## Appendix: One temperature or two in the thermal kernels of tunnelling spectroscopy

Two line shapes describe thermal broadening in tunnelling spectra. With a flat tip density of states, $dI/dV$ is the sample density of states convolved with a bell curve of full width at half maximum (FWHM) 3.53 $kT$. An inelastic threshold gives a peak in $d^2I/dV^2$ of FWHM 5.44 $kT$. Both statements contain a single temperature $T$. This appendix gives the tip and the sample separate temperatures $T_t$ and $T_s$, and derives the first correction for a Zeeman step of a Mn atom on Cu$_2$N at 0.5 K and 7 T.

### Conventions and premises

A positive bias $V$ raises the Fermi level of the tip by $eV$ above that of the sample, with $e>0$. The current $I$ counts electron flow from tip to sample as positive. The energy $E$ is the total electron energy, including the electron's own Zeeman energy, measured from the sample Fermi level. Widths are energies on the $eV$ axis. Each electrode has a Fermi distribution

$$f_T(E)=\frac{1}{e^{E/kT}+1},\qquad g_T(E)=-\frac{df_T}{dE}=\frac{1}{4kT}\,\mathrm{sech}^2\frac{E}{2kT}.$$

The function $g_T$ is even and has unit area. The tunnelling matrix elements and the tip density of states are constant. In the inelastic channel the sample density of states is constant too.

The Mn atom is represented by a model spin with an assumed isotropic factor $g=2$ and no anisotropy term. One spin flip then costs

$$\Delta=g\mu_B B,$$

which is 0.810 meV. The spin is taken to be in its lowest level before each tunnelling event. In equilibrium with the sample, the population of the next level relative to the lowest is $e^{-\Delta/kT_s}$, or 6.8 × 10⁻⁹.

### Where the assumption enters

**Elastic channel.** With a sample density of states $\rho_s(E)$ that does not depend on $V$,

$$I_{\rm el}=C\int\rho_s(E)\,[f_{T_t}(E-eV)-f_{T_s}(E)]\,dE .$$

The sample distribution does not contain $V$, so differentiation removes it:

$$\frac{dI_{\rm el}}{dV}=eC\int\rho_s(E)\,g_{T_t}(E-eV)\,dE .$$

The temperature in this kernel is that of the tip. At half maximum $\cosh(E/2kT_t)=\sqrt2$. A delta-function level in $\rho_s$ therefore appears with the width

$$W_{\rm el}=4\,\mathrm{arccosh}(\sqrt2)\,kT_t .$$

**Inelastic channel.** An electron that leaves the tip at energy $E$ arrives in the sample at $E-\Delta$, where the state must be empty. With $u=eV-\Delta$ and $\varepsilon=E-eV$, the current is $I_{\rm in}=D\,F(u)$, where

$$F(u)=\int f_{T_t}(\varepsilon)\,[1-f_{T_s}(\varepsilon+u)]\,d\varepsilon .$$

One derivative acts on the sample factor. The shift $y=\varepsilon+u$ then moves $u$ into the tip factor, on which the second derivative acts:

$$F'(u)=\int f_{T_t}(y-u)\,g_{T_s}(y)\,dy,$$

$$F''(u)=\int g_{T_t}(y-u)\,g_{T_s}(y)\,dy\equiv K(u;T_t,T_s).$$

Hence $d^2I_{\rm in}/dV^2=e^2D\,K(eV-\Delta;T_t,T_s)$. The opposite flow, from sample to tip with a spin flip, adds $-e^2D\,K(eV+\Delta;T_t,T_s)$. The term centred at $eV=\Delta$ is followed here.

No relation between the temperatures has been used so far. The assumption $T_t=T_s=T$ enters when $F$ is put in closed form. For equal temperatures,

$$f_T(\varepsilon)[1-f_T(\varepsilon+u)]=\frac{f_T(\varepsilon)-f_T(\varepsilon+u)}{1-e^{-u/kT}} .$$

The denominator does not depend on $\varepsilon$, because the exponents of the two distributions differ by the constant $u/kT$. The numerator integrates to $u$, so $F(u)=u/(1-e^{-u/kT})$. With $x=u/kT$, two derivatives give

$$K(u;T,T)=\frac{\chi(x)}{kT},\qquad \chi(x)=\frac{e^x[(x-2)e^x+x+2]}{(e^x-1)^3}.$$

The limit at threshold is $\chi(0)=1/6$. The positive root of $\chi(x)=1/12$ is half of $w$, where $w$ is 5.439, and the width is $W_{\rm in}=w\,kT$.

### The first correction

Let the sample stay at $T_s=T$ and the tip be at $T_t=T+\delta$. Because $g_T$ is even, $K$ is a convolution, and it is unchanged when $T_t$ and $T_s$ are exchanged. Its two partial derivatives with respect to temperature are therefore equal at $T_t=T_s=T$. Their sum is the derivative of the single-temperature kernel, so each is half of it:

$$\left.\frac{\partial K}{\partial T_t}\right|_{T_t=T_s=T}=\frac12\,\frac{d}{dT}\,\frac{\chi(u/kT)}{kT}
=-\frac{\chi(x)+x\chi'(x)}{2kT^2}.$$

To first order in $\delta$ this gives

$$K(u;T+\delta,T)=\frac{1}{kT}\left\{\chi(x)-\frac{\delta}{2T}\,[\chi(x)+x\chi'(x)]\right\}+O(\delta^2).$$

The same expression is the first-order expansion of the single-temperature kernel at $T+\delta/2$. To this order the line shape is preserved, and its temperature is the mean of the two electrode temperatures. The widths become

$$W_{\rm in}=w\,k\left(T+\frac{\delta}{2}\right)+O(\delta^2),\qquad W_{\rm el}=4\,\mathrm{arccosh}(\sqrt2)\,k(T+\delta).$$

A temperature difference thus enters the elastic width in full and the inelastic width by half. The inelastic peak height changes by the relative amount $-\delta/2T$ to first order. The area of $K$ remains one and its centre of symmetry remains at $eV=\Delta$, because both factors of the convolution are even and have unit area.

### The next order at the peak

The accuracy of the mean-temperature rule can be derived at threshold. Define

$$\bar T=\frac{T_t+T_s}{2},\qquad \eta=\frac{T_t-T_s}{T_t+T_s},\qquad s(z)=\frac14\,\mathrm{sech}^2\frac z2 ,$$

so that $T_t=\bar T(1+\eta)$ and $T_s=\bar T(1-\eta)$. With $z=E/k\bar T$, the two factors of the convolution expand as

$$\frac{1}{1\pm\eta}\,s\!\left(\frac{z}{1\pm\eta}\right)=s\mp\eta\,(zs)'+\frac{\eta^2}{2}(z^2s)''+\dots$$

In their product the linear terms cancel. Integration by parts leaves

$$k\bar T\,K(0)=\int s^2\,dz+\eta^2\int\left(s^2-2z^2s'^2\right)dz+O(\eta^4).$$

The integrals follow from two identities:

$$s''=s-6s^2,\qquad s'^2=s^2-4s^3 .$$

- Integrating the first identity gives $\int s^2dz=1/6$, since $\int s\,dz=1$ and $s'$ vanishes at both ends.
- Multiplying it by $z^2$ first, and using $\int z^2s\,dz=\pi^2/3$, gives $\int z^2s^2dz=\pi^2/18-1/3$.
- Together the identities give $(s^2)''=4s^2-20s^3$. Multiplication by $z^2$ and integration yield $\int z^2s^3dz=\frac15\int z^2s^2dz-\frac1{60}$.
- The second identity then gives $\int z^2s'^2dz=\frac15\int z^2s^2dz+\frac1{15}=\pi^2/90$.

The peak height is therefore

$$K(0)=\frac{1}{6k\bar T}\left[1-\left(\frac{2\pi^2}{15}-1\right)\eta^2+O(\eta^4)\right].$$

The coefficient of $-\eta^2$ is 0.316. Relative to a single-temperature kernel at $\bar T$, the correction at the peak starts at second order.

### Size for the Zeeman step

The sample is at 0.5 K, and the model tip is at an assumed 0.6 K, so $\delta$ is 0.1 K. The numbers below belong to this model.

With both electrodes at the sample temperature, the inelastic peak has a width of 0.234 meV. The first correction adds

$$\frac{w\,k\,\delta}{2},$$

which is 0.0234 meV, or 10.0 percent of the uncorrected width. The corrected width is 0.258 meV, centred at 0.810 meV. The elastic width rises from 0.152 meV to 0.182 meV, a relative change of 20.0 percent.

For the peak height, the first-order formula gives 0.900 of the equal-temperature value, while the full convolution integral gives 0.907. The value of $\eta$ is 0.0909, and the second-order term lowers the peak by 0.26 percent relative to the kernel at $\bar T$.

The table extends the calculation to two hotter tips, also at assumed temperatures. The inelastic width is the first-order result $wk\bar T$. The last two columns come from the full integral: the peak height relative to equal temperatures, and the value of $K$ at $u=wk\bar T/2$ divided by its peak.

| $T_t$ (K) | $W_{\rm el}$ (meV) | $W_{\rm in}$, first order (meV) | Relative peak height | $K(wk\bar T/2)/K(0)$ |
|---|---|---|---|---|
| 0.6 | 0.182 | 0.258 | 0.907 | 0.5013 |
| 0.75 | 0.228 | 0.293 | 0.790 | 0.5062 |
| 1.0 | 0.304 | 0.352 | 0.644 | 0.5173 |

If the first-order width were the full one, the last column would equal 1/2. Its entries exceed 1/2. By Wintner's theorem the convolution of two even densities that fall away from zero also falls away from zero, so the half-height point lies farther out. In these three cases the first-order width is therefore smaller than that of the full integral.

The kernel $K$ is plotted against $u=eV-\Delta$ for the hottest tip of the table, with $T_t$ at 1.0 K and $T_s$ at 0.5 K, together with the single-temperature kernels at $T_s$, $\bar T$ and $T_t$. The kernel at the mean temperature, 0.75 K, stays close to the two-temperature curve and is slightly higher at the peak. The kernel at $T_s$ is clearly too high and narrow, and the one at $T_t$ too low and broad.

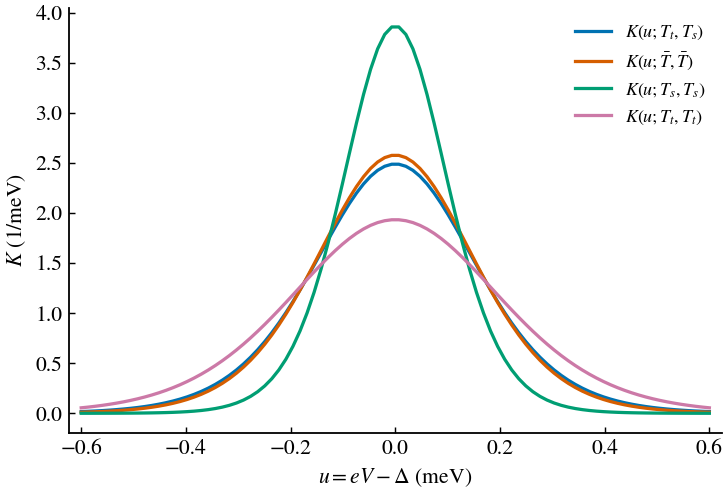

### Consequence for reading temperatures

A temperature obtained by dividing the inelastic width by $wk$ is, to first order, $\bar T$. For the corrected width above it is 0.550 K, which is the temperature of neither electrode. A delta-function level in the elastic channel gives $T_t$ separately. The two widths together then determine the sample temperature:

$$T_s=\frac{2W_{\rm in}}{wk}-\frac{W_{\rm el}}{4\,\mathrm{arccosh}(\sqrt2)\,k}+O(\delta^2).$$

Inserting the tip temperature into the single-temperature inelastic formula would instead predict a width of 0.281 meV. To first order this exceeds the two-temperature width by $wk\delta/2$, the same amount by which the formula at the sample temperature falls short.